## Appendix: Width of the dark line printed by a single phase edge

A boundary between two clear mask regions whose transmitted fields differ in phase by $\pi$ forms a dark line in the image. This appendix derives the width of that line at a given resist threshold, first in implicit form and then in the limit of low threshold.

### Premises and conventions

1. The mask is thin and is lit at normal incidence by a coherent, monochromatic plane wave of vacuum wavelength $\lambda$. The field is treated as a scalar.
2. The phase edge lies along $y$ at $x=0$. Lengths are measured at wafer scale, so the magnification is one. The mask transmission is
$$t(x)=\begin{cases}+1, & x>0,\\ -1, & x<0.\end{cases}$$
3. The lens is in focus and free of aberrations. Its pupil transmits spatial frequencies with $f_x^2+f_y^2\le f_c^2$ with unit weight and blocks all others, where $f_c=\mathrm{NA}/\lambda$.
4. The resist is positive and has a sharp threshold. It is removed where the local dose $D\,I(x)$ exceeds a fixed dose $D_0$, and it stays elsewhere. Here $I$ is the intensity relative to that of a uniformly clear mask, and $D$ is the dose under such a mask. The relative threshold is therefore $I_t=D_0/D$.

The transmission does not depend on $y$, so its spectrum lies on the line $f_y=0$. On this line the pupil is the interval $|f_x|\le f_c$, and the imaging is one-dimensional.

### Step 1: the image amplitude

The amplitude response of the lens to a line source at the origin is the Fourier transform of the pupil interval:
$$h(x)=\int_{-f_c}^{f_c}e^{2\pi i f x}\,df=\frac{\sin(2\pi f_c x)}{\pi x}.$$

Take first a mask that is open for $|x'|<L$, and let $L\to\infty$ afterwards. The image amplitude is the convolution of $t$ with $h$. With $s=x-x'$ it reads
$$E_L(x)=\int_{-L}^{L}t(x')\,h(x-x')\,dx'=\int_{x-L}^{x}h(s)\,ds-\int_{x}^{x+L}h(s)\,ds .$$

The function $h$ is even, and the Dirichlet integral gives $\int_0^\infty h(s)\,ds=\tfrac12$. Both integrals therefore converge as $L\to\infty$, and
$$E(x)=\left[\frac12+\int_0^x h(s)\,ds\right]-\left[\frac12-\int_0^x h(s)\,ds\right]=2\int_0^x\frac{\sin(2\pi f_c s)}{\pi s}\,ds .$$

Define the sine integral $\mathrm{Si}(u)=\int_0^u(\sin v/v)\,dv$. The substitution $v=2\pi f_c s$ gives
$$E(x)=\frac{2}{\pi}\,\mathrm{Si}(u),\qquad u=\frac{2\pi\,\mathrm{NA}\,x}{\lambda},\qquad I(x)=\frac{4}{\pi^2}\,\mathrm{Si}^2(u).$$

Since $\mathrm{Si}(u)\to\pm\pi/2$ as $u\to\pm\infty$, the intensity tends to 1 far from the edge. This is the clear-mask value, so $I$ has the normalisation required by premise 4. At $x=0$ the amplitude changes sign and the intensity is zero.

### Step 2: one dark line and its width

Because $\mathrm{Si}$ is odd, $I$ is even, and it suffices to study $u>0$. The derivative $\mathrm{Si}'(u)=\sin u/u$ is positive on $(0,\pi)$, so $\mathrm{Si}$ rises there. For $u>\pi$ its local minima lie at $u=2\pi k$ with $k=1,2,\dots$. Successive minima satisfy
$$\mathrm{Si}(2\pi k+2\pi)-\mathrm{Si}(2\pi k)=\int_0^{\pi}\sin v\left[\frac{1}{v+2\pi k}-\frac{1}{v+2\pi k+\pi}\right]dv>0 .$$

The lowest value of $\mathrm{Si}$ on $u\ge\pi$ is thus $\mathrm{Si}(2\pi)$. Suppose that
$$0<I_t<\frac{4}{\pi^2}\,\mathrm{Si}^2(2\pi).$$
The right-hand side equals 0.815. Under this condition the intensity stays above threshold for all $|u|\ge\pi$. On $(0,\pi)$ it rises from zero to a value above threshold and crosses $I_t$ once, at the point $u_t$ fixed by
$$\mathrm{Si}(u_t)=\frac{\pi}{2}\sqrt{I_t},\qquad 0<u_t<\pi .$$

The resist that remains is a single line bounded by $x=\pm\lambda u_t/(2\pi\,\mathrm{NA})$. Its width is
$$w=\frac{\lambda\,u_t}{\pi\,\mathrm{NA}} .$$

### Step 3: the low-threshold limit

For $v>0$ we have $\sin v<v$. Integrating once from zero gives $1-\cos v<v^2/2$, and integrating again gives $v-\sin v<v^3/6$. Hence
$$1-\frac{v^2}{6}<\frac{\sin v}{v}<1,$$
and integration from 0 to $u$ yields
$$u-\frac{u^3}{18}<\mathrm{Si}(u)<u .$$

To leading order near the edge, $\mathrm{Si}(u)=u$, so
$$E(x)\simeq\frac{4\,\mathrm{NA}\,x}{\lambda},\qquad I(x)\simeq\left(\frac{4\,\mathrm{NA}\,x}{\lambda}\right)^2 .$$

Setting this intensity equal to $I_t$ gives $|x|=\sqrt{I_t}\,\lambda/(4\,\mathrm{NA})$. The line extends this far on both sides of the edge, so its width in this approximation is
$$\boxed{\,w_0=\frac{\sqrt{I_t}}{2}\,\frac{\lambda}{\mathrm{NA}}\,}$$

The error of $w_0$ can be bounded. From the two expressions for the width and the equation for $u_t$,
$$\frac{w_0}{w}=\frac{\pi\sqrt{I_t}}{2u_t}=\frac{\mathrm{Si}(u_t)}{u_t},\qquad\text{so}\qquad 1-\frac{u_t^2}{18}<\frac{w_0}{w}<1 .$$

The linear formula therefore underestimates the width. As $I_t\to0$, the root $u_t$ tends to zero and the ratio tends to 1.

The next term follows by inverting the series of $\mathrm{Si}$. Put $\sigma=\pi\sqrt{I_t}/2$. Then $\sigma=u_t-u_t^3/18+O(u_t^5)$, which gives $u_t=\sigma+\sigma^3/18+O(\sigma^5)$. Multiplication by $\lambda/(\pi\,\mathrm{NA})$ results in
$$w=w_0\left[1+\frac{\pi^2 I_t}{72}+O(I_t^2)\right].$$

### Step 4: response to dose

Differentiating $\mathrm{Si}(u_t)=\pi\sqrt{I_t}/2$ with respect to $\ln I_t$ gives
$$\frac{\sin u_t}{u_t}\,\frac{du_t}{d\ln I_t}=\frac{\pi\sqrt{I_t}}{4}=\frac{\mathrm{Si}(u_t)}{2}.$$

The width is proportional to $u_t$, and $\ln I_t=\ln D_0-\ln D$. Therefore
$$\frac{d\ln w}{d\ln D}=-\frac{\mathrm{Si}(u_t)}{2\sin u_t}.$$

In the low-threshold limit this tends to $-1/2$, in agreement with $w_0\propto D^{-1/2}$. At finite threshold its magnitude is larger than $1/2$. To see this, note that the derivative of $\sin v/v$ is $(v\cos v-\sin v)/v^2$. The numerator vanishes at $v=0$ and has the derivative $-v\sin v<0$ on $(0,\pi)$, so $\sin v/v$ falls on that interval. Its integral from 0 to $u_t$ then exceeds $u_t$ times its end value, which means $\mathrm{Si}(u_t)>\sin u_t$.

### Numerical illustration: an isolated i-line feature

Represent the i-line exposure by an assumed wavelength of 365 nm. The numerical aperture is 0.50 and the relative threshold is 0.25. This threshold is below the limit found in Step 2, so the phase edge prints one isolated line.

The low-threshold formula gives
$$w_0=\frac{\sqrt{I_t}}{2}\,\frac{\lambda}{\mathrm{NA}},$$
which equals 182.5 nm. The first correction raises this to 188.8 nm.

For the width without the small-$u$ expansion, the equation $\mathrm{Si}(u_t)=\pi\sqrt{I_t}/2$ has the root $u_t=$ 0.8149. The corresponding width is $w=$ 189.3 nm. The linear formula is thus low by 3.6 per cent of $w$.

Step 3 is illustrated by plotting the full width $w$, the linear formula $w_0$ and its first correction against the relative threshold $I_t$, with the wavelength fixed at 365 nm and the numerical aperture at 0.50. The three curves merge at low threshold. As $I_t$ grows, $w_0$ falls further below $w$, and the first correction removes most of the difference.

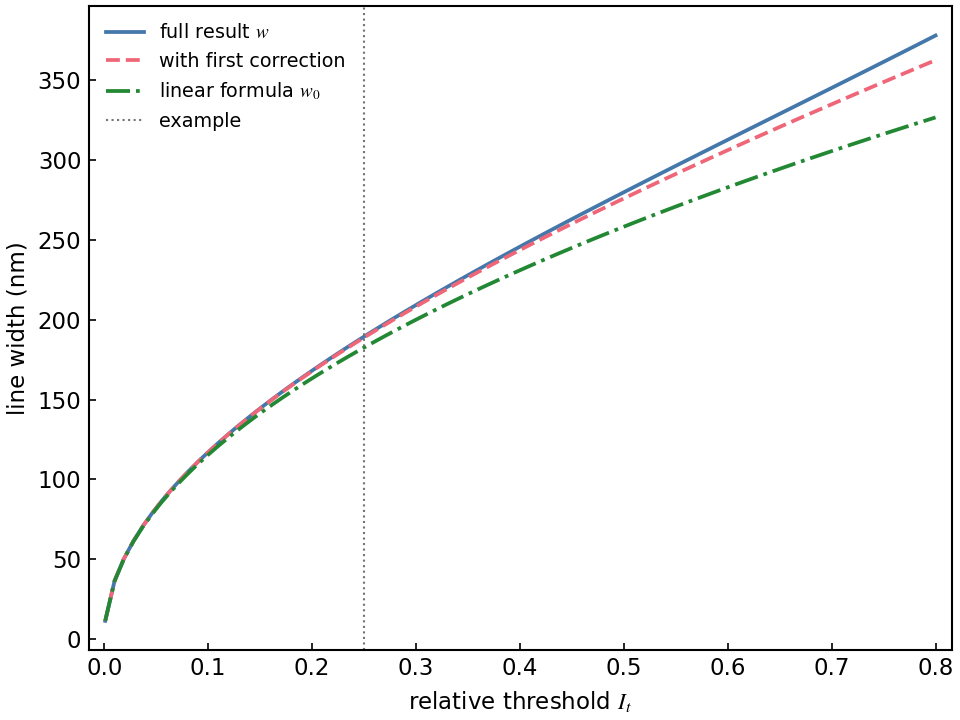

The dose derivative $d\ln w/d\ln D$ equals −0.540. To first order, a dose increase of 1 per cent narrows the line by 1.0 nm.